# Recursive moments of an RC tree: margin comments

**On the word "tree".** A source of voltage $V_{\rm in}$ without internal resistance drives the root, node 0. Every other node $i=1,\dots,n$ has one parent, a resistor $R_i>0$ to that parent and a capacitor $C_i>0$ to ground. There are no other elements, and all capacitors start uncharged. With $s$ the Laplace variable, the transfer function to node $i$ is $H_i(s)=V_i(s)/V_{\rm in}(s)$, and its moments are the plain coefficients of the power series,

$$H_i(s)=\sum_{p\ge 0} m_p(i)\,s^p .$$

No factorial and no sign is split off, so $m_p$ has the unit of time to the power $p$.

**On the double index in $R_{ik}$.** Let $P(i)$ be the set of resistors on the path from the root to node $i$, and let $D(j)$ contain node $j$ and all nodes below it. Capacitor $k$ draws the current $sC_kV_k$. By Kirchhoff's current law, resistor $j$ carries the currents of all capacitors in $D(j)$. The voltage drop from the root to node $i$ is therefore

$$V_{\rm in}-V_i=\sum_{j\in P(i)}R_j\sum_{k\in D(j)}sC_kV_k=\sum_k R_{ik}\,sC_kV_k,\qquad R_{ik}=\sum_{j\in P(i)\cap P(k)}R_j .$$

The second form follows because node $k$ lies in $D(j)$ exactly when resistor $j$ lies on the path $P(k)$. So $R_{ik}$ is the resistance shared by the two paths. Division by $V_{\rm in}$ gives

$$H_i=1-s\sum_k R_{ik}C_kH_k. \tag{1}$$

**On the right to expand in $s$.** Let $\mathbf R$ be the matrix of the $R_{ik}$, $\mathbf C$ the diagonal matrix of the $C_k$, and $\mathbf 1$ the column of ones. Then (1) reads $(1+s\mathbf{RC})\mathbf H=\mathbf 1$. For any real column $x$,

$$x^{T}\mathbf R\,x=\sum_j R_j\Big(\sum_{k\in D(j)}x_k\Big)^2 .$$

This vanishes only if every subtree sum vanishes, and working up from the leaves then gives $x=0$. Thus $\mathbf R$ is positive definite. The matrix $\mathbf{RC}$ is similar to the symmetric matrix $\mathbf C^{1/2}\mathbf R\mathbf C^{1/2}$, so it can be diagonalised and has positive eigenvalues $\tau_j$. The series converges for $|s|<1/\tau_{\max}$, and the impulse response is a sum of decaying exponentials $e^{-t/\tau_j}$.

**On a concrete net.** Take a Y-shaped model of cobalt wiring. A trunk of 20 µm leads to the branch point, node 1. A long branch of 40 µm ends at node 2, and a short branch of 10 µm ends at node 3. All lines are 20 nm wide and 40 nm high. The effective resistivity of 160 Ω nm, the line capacitance of 0.2 fF/µm and the load of 0.5 fF at each branch end are assumed, so the results belong to this model.

Each line is represented by its resistance, with half of its capacitance at either end. The half at the root lies across the source and enters no $H_i$. This leaves:

| Node | $R_i$ (kΩ) | $C_i$ (fF) |
|---|---|---|
| 1, branch point | 4 | 7 |
| 2, long branch end | 8 | 4.50 |
| 3, short branch end | 2 | 1.50 |

The two branches share the trunk alone, so $R_{23}=R_1$, while $R_{22}=R_1+R_2$ and $R_{33}=R_1+R_3$.

## An attempt that goes wrong

> **Wrong attempt: its recursion and its second moments are false.**
>
> The moments at node $i$ are wanted, so the capacitances are weighted with the preceding moment at node $i$:
>
> $$m_p(i)=-\sum_k R_{ik}C_k\,m_{p-1}(i). \tag{2}$$
>
> The moment comes out of the sum. With $T_i=\sum_k R_{ik}C_k$ this gives
>
> $$m_p(i)=-T_i\,m_{p-1}(i)=(-T_i)^p,\qquad H_i(s)=\frac{1}{1+sT_i}.$$
>
> For the long branch end, $T_2$ = 88 ps. The attempt concludes that $m_2(2)=T_2^2$ = 7744 ps².

## Comments on the attempt

**On the symptom.** Node 2 is a leaf, so the current in $R_2$ is the current into $C_2$ and nothing else:

$$\frac{V_1-V_2}{R_2}=sC_2V_2\quad\Longrightarrow\quad H_1=(1+sR_2C_2)\,H_2 .$$

The coefficients of $s$ and $s^2$ must then satisfy

$$m_1(1)=m_1(2)+R_2C_2,\qquad m_2(1)=m_2(2)+R_2C_2\,m_1(2). \tag{3}$$

Since $T_2=T_1+R_2C_2$, the attempt passes the first test. In the second test its left side is $T_1^2$, but its right side is

$$T_2^2-R_2C_2T_2=T_2(T_2-R_2C_2)=T_1T_2 .$$

In the model net these are 2704 ps² and 4576 ps². The attempt violates Kirchhoff's current law at node 2.

**On the faulty line.** It is (2). The charge on capacitor $k$ is $C_kV_k$, so its weight is the moment at node $k$. The index $i$ belongs to the observed node and enters the sum through the shared resistance $R_{ik}$. Writing $m_{p-1}(i)$ puts every capacitor at the voltage of the observed node.

**On why the first moment hides the slip.** At order zero all nodes agree: $m_0(k)=m_0(i)=1$. Both weightings then give $m_1(i)=-T_i$, where $T_i$ is the Elmore delay. A check of first moments cannot tell them apart.

## The mended derivation

**On comparing coefficients.** Insert the series of every node into (1):

$$\sum_{p\ge0}m_p(i)s^p=1-\sum_k R_{ik}C_k\sum_{p\ge0}m_p(k)s^{p+1}.$$

The constant term gives $m_0(i)=1$. On the right, the coefficient of $s^p$ comes from the term with index $p-1$ in the inner sum. Hence, for $p\ge1$,

$$\boxed{m_p(i)=-\sum_k R_{ik}C_k\,m_{p-1}(k)}. \tag{4}$$

**On the second moments of the Y.** Two steps of (4) give

$$m_2(1)=R_1(C_1T_1+C_2T_2+C_3T_3),$$

$$m_2(2)=m_2(1)+R_2C_2T_2,\qquad m_2(3)=m_2(1)+R_3C_3T_3 .$$

Because $m_1(2)=-T_2$, the middle expression is the second condition in (3). The mended result passes the test that exposed the attempt.

**On "two passes".** The sum in (4) need not be formed afresh for each node. Define the weighted capacitance below resistor $j$,

$$Q_p(j)=\sum_{k\in D(j)}C_k\,m_{p-1}(k).$$

1. *From the leaves to the root:* $Q_p(j)=C_j\,m_{p-1}(j)+\sum_{c}Q_p(c)$, where $c$ runs over the children of $j$.
2. *From the root to the leaves:* $m_p(j)=m_p(\text{parent of }j)-R_j\,Q_p(j)$, starting from $m_p(0)=0$ for $p\ge1$.

The starting value holds because $H_0=1$. Unrolling the second pass gives $m_p(i)=-\sum_{j\in P(i)}R_jQ_p(j)$, which is (4) with the sums exchanged.

The first pass takes $n$ products and fewer than $n$ additions, since each node reports to one parent. The second takes $n$ products and $n$ subtractions. An order therefore costs fewer than $4n$ operations when the tree is stored with its parent links and in an order that puts parents before children. The matrix $\mathbf R$ is never formed.

**On one order worked through.** For $p=3$ the first pass in the Y gives

$$Q_3(2)=C_2m_2(2),\qquad Q_3(3)=C_3m_2(3),\qquad Q_3(1)=C_1m_2(1)+Q_3(2)+Q_3(3).$$

The second pass gives $m_3(1)=-R_1Q_3(1)$ and $m_3(2)=m_3(1)-R_2Q_3(2)$. The value at the long branch end is $m_3(2)$ = −4.686 × 10⁵ ps³.

## The size of the error

**On its sign.** Subtract the true second moment $m_2(i)=\sum_kR_{ik}C_kT_k$ from the attempted one, $T_i^2=\sum_kR_{ik}C_kT_i$:

$$T_i^2-m_2(i)=\sum_k R_{ik}C_k\,(T_i-T_k). \tag{5}$$

At a node with the largest $T_i$ no term is negative, so the slip cannot make the second moment too small there. At a node with the smallest $T_i$ it cannot make it too large. The short branch end lies between these cases. Its sum contains a positive term from node 1, 84 ps², and a negative term from node 2, −594 ps². The negative term wins.

| Node | $T_i$ (ps) | Wrong $m_2$ (ps²) | Right $m_2$ (ps²) | Relative error |
|---|---|---|---|---|
| 1 | 52 | 2704 | 3370 | −19.8 % |
| 2 | 88 | 7744 | 6538 | 18.4 % |
| 3 | 55 | 3025 | 3535 | −14.4 % |

The relative error is wrong minus right, divided by right.

The plot below shows this error against the length of the long branch, with the trunk held at 20 µm, the short branch at 10 µm, and the line cross-section, material parameters and end loads unchanged. Over the plotted range the error stays negative at the branch point and positive at the long branch end. At the short branch end it starts positive and changes sign when the long branch is about as long as the trunk.

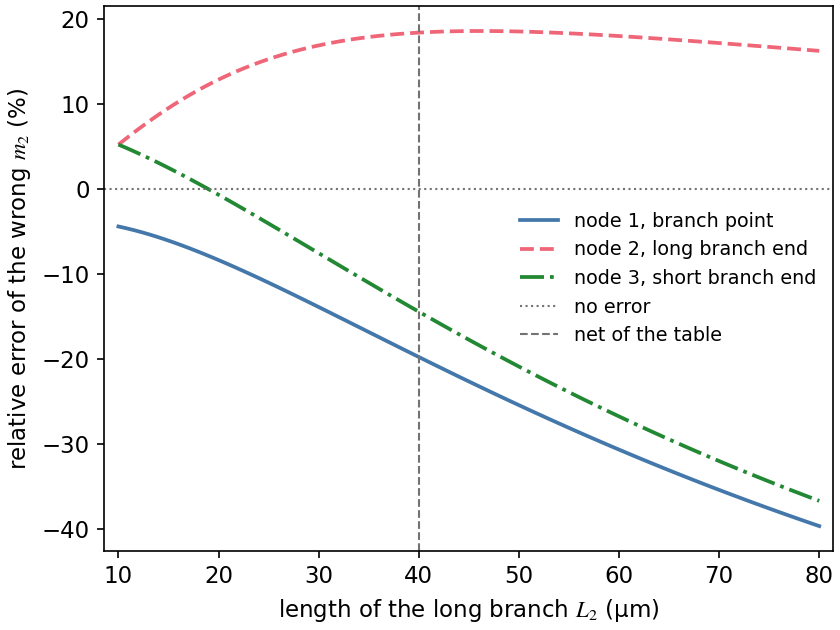

**On the next order.** At the long branch end the attempt gives $m_3(2)=-T_2^3$ = −6.815 × 10⁵ ps³. Its magnitude is too large by 45.4 %, a larger relative error than at second order.

**On what the error does to the pulse shape.** Let $h_i(t)$ be the impulse response, so that $H_i(s)=\int_0^\infty h_i(t)e^{-st}\,dt$. Expanding the exponential gives

$$\int_0^\infty h_i\,dt=1,\qquad \int_0^\infty t\,h_i\,dt=T_i,\qquad \int_0^\infty t^2h_i\,dt=2m_2(i).$$

The variance of the response about its mean time is thus

$$\sigma_i^2=\int_0^\infty (t-T_i)^2h_i\,dt=2m_2(i)-T_i^2 .$$

With the wrong second moment, $\sigma_i=T_i$ at every node. At the long branch end this gives 88 ps instead of 73.0 ps. At the short branch end it gives 55 ps instead of 63.6 ps. The slip makes the response too broad at the end of the long branch and too narrow at the end of the short one, while both mean times remain right.